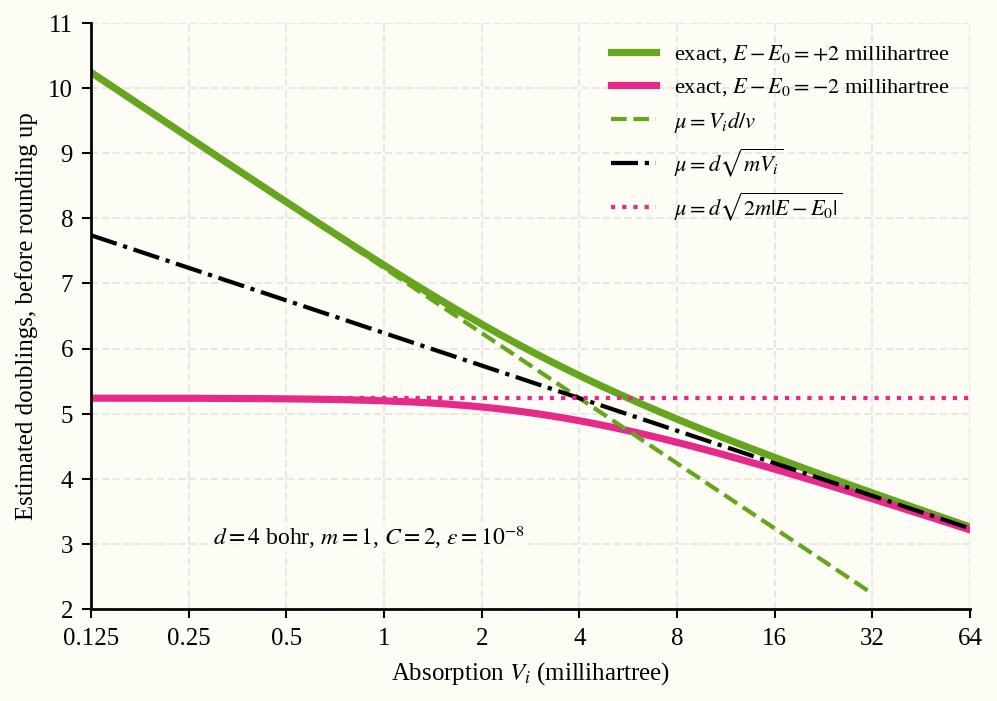

The curves estimate how often a stack of crystal layers must be doubled before its electron reflection matches that of a half-crystal within $\varepsilon$. The model is a parabolic band edge at $E_0$, with effective mass $m$, layer spacing $d$ and absorption $V_i$, in atomic units. A wave decays as $e^{-\mu}$ per layer and must reach the missing rear and return, so the error after $n$ doublings is about $Ce^{-2\mu 2^n}$. The plotted height is therefore $\log_2[\ln(C/\varepsilon)/(2\mu)]$. "Exact" refers to $\mu$ in this model; with $C=2$, the rounded-up count can occasionally miss by one.

**1. Near the left edge, what does halving $V_i$ do to $\mu$ on each solid curve?**

Follow one grid interval to the left. The green curve climbs by one doubling, so $\mu$ has halved: inside the band, loss is proportional to the time $d/v$ spent crossing a layer, where $v$ is the group velocity. The magenta curve stays level. In the gap the wave is evanescent even without absorption, and that decay sets $\mu$.

**2. What fixes the absorption at which the three broken lines meet?**

Write $\Delta=E-E_0$. Equating $d\sqrt{mV_i}$ with $d\sqrt{2m|\Delta|}$ gives $V_i=2|\Delta|$. The in-band line passes through the same point because $mv^2=2\Delta$ for $\Delta>0$. The horizontal axis confirms the factor of two. This marks a gradual crossover: the solid curves are still about 0.7 doublings apart there, and merge only further right, where each halving of $V_i$ costs half a doubling.

**3. At any chosen $V_i$, where does the black line lie between the solid curves, and why?**

Measure at the left edge, then at 4 millihartree: it lies exactly midway. Let $q$ be the complex wavenumber measured from the band edge, so that $q^2=2m(\Delta+iV_i)$ and $\mu=d\,\mathrm{Im}\,q$. The imaginary part of $q^2$ gives

$$\mathrm{Re}\,q\;\mathrm{Im}\,q=mV_i .$$

Reversing the sign of $\Delta$ exchanges $\mathrm{Re}\,q$ and $\mathrm{Im}\,q$. Hence $\mu_{+}\mu_{-}=d^2mV_i$, and on a logarithmic scale a geometric mean becomes a midpoint. The magenta curve thus also encodes the *oscillation* wavenumber of the in-band wave at the same distance from the edge.

**4. Move to $\Delta=+8$ millihartree with $V_i=4$ millihartree, keeping everything else fixed. How many doublings does the figure predict?**

Multiplying both $\Delta$ and $V_i$ by four doubles $q$, hence doubles $\mu$ and removes exactly one doubling. The new case is therefore the plotted in-band case at $V_i=1$ millihartree, shifted down by one. Read the solid green curve there, subtract one, and round up: seven doublings, or 128 layers. The same shift works for any pair $(\Delta,V_i)$: their ratio selects the point on the curve, and their common scale sets the vertical shift.